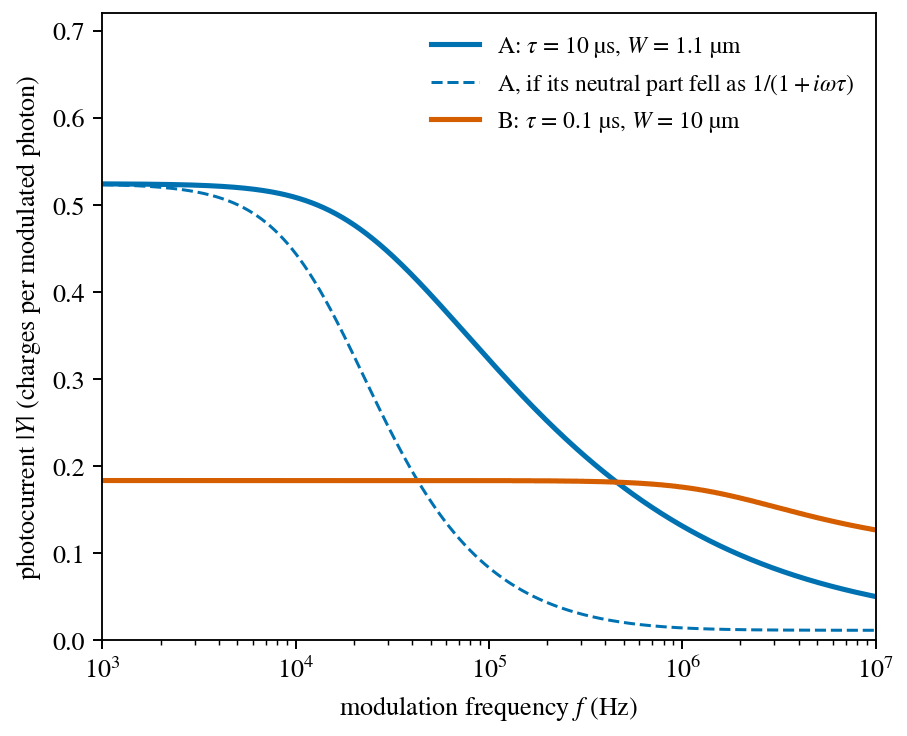

# Which frequency sweep should we run first?

The solid curves are calculated photocurrents for two model n-type silicon photoanodes under weakly absorbed, modulated light (absorption coefficient $\alpha = 100\ \mathrm{cm^{-1}}$). They differ in hole lifetime $\tau$ and depletion width $W$. With one sweep to run first, the choice depends on which quantity we need.

## Three options

**Lifetime: electrode A, 3 to 300 kHz.** Find the frequency $f_{1/2}$ where the solid blue curve has dropped to half its left-hand height. A simple exponential decay would give $\tau = \sqrt{3}/(2\pi f_{1/2})$, which here yields about 1.5 µs, although the curve was calculated with 10 µs. The same recipe works on the dashed curve. The solid one falls later because holes born near the depletion layer still arrive in step with the light when those from deeper down no longer do. This sweep therefore needs a diffusion fit:

$$Y = 1-\frac{e^{-\alpha W}}{1+\alpha L_\omega},\qquad L_\omega=\sqrt{\frac{D\tau}{1+i\omega\tau}}$$

Here $D$ is the hole diffusivity and $\omega = 2\pi f$.

**Diffusivity: electrode A, 1 to 10 MHz.** Now $\omega\tau \gg 1$, so $\tau$ cancels from $L_\omega$, leaving $\sqrt{D/(i\omega)}$. The price is a small signal, which series resistance and capacitance shrink further. So repeat the sweep with strongly absorbed light ($\alpha \approx 10^4\ \mathrm{cm^{-1}}$) and divide: the circuit's factor cancels. With $W$ and both $\alpha$ known, fitting this ratio gives $D$ even if the lifetime is uncertain.

**Depletion width: electrode B, 1 to 10 MHz.** Holes born inside the depletion layer are collected at once, so their share, $1-e^{-\alpha W}$, survives at any frequency in this model. Suppose we assign the whole current at the right-hand edge to them:

| Electrode | $\lvert Y\rvert$ at 10 MHz | $W = -\ln(1-\lvert Y\rvert)/\alpha$ | $W$ used |
|---|---|---|---|
| A | 0.0500 | 5.1 µm | 1.1 µm |
| B | 0.1265 | 13.5 µm | 10 µm |

Both overshoot by roughly 4 µm, but that is about a third of B's width and over three times A's. To the right of the solid curves' crossing, B also gives the larger signal. Its curve is still falling at the edge, so fit the diffusing holes too, again using the two-light ratio.

## The plan

Start with the lifetime sweep. In silicon, $\tau$ can vary by orders of magnitude between samples, and A gives its largest signal here.

1. Measure $\alpha$ and $W$ separately, and take $D$ from the known hole mobility.
2. Sweep A with about ten points per decade, including 100 kHz, where the solid and dashed curves differ by a factor of nearly four.
3. Repeat with the strongly absorbed light. Its holes start close to the surface, so diffusion should leave the response almost flat. Any marked fall points to the circuit or the surface.
4. If that control is flat, fit $\tau$. If it falls, find the cause before fitting.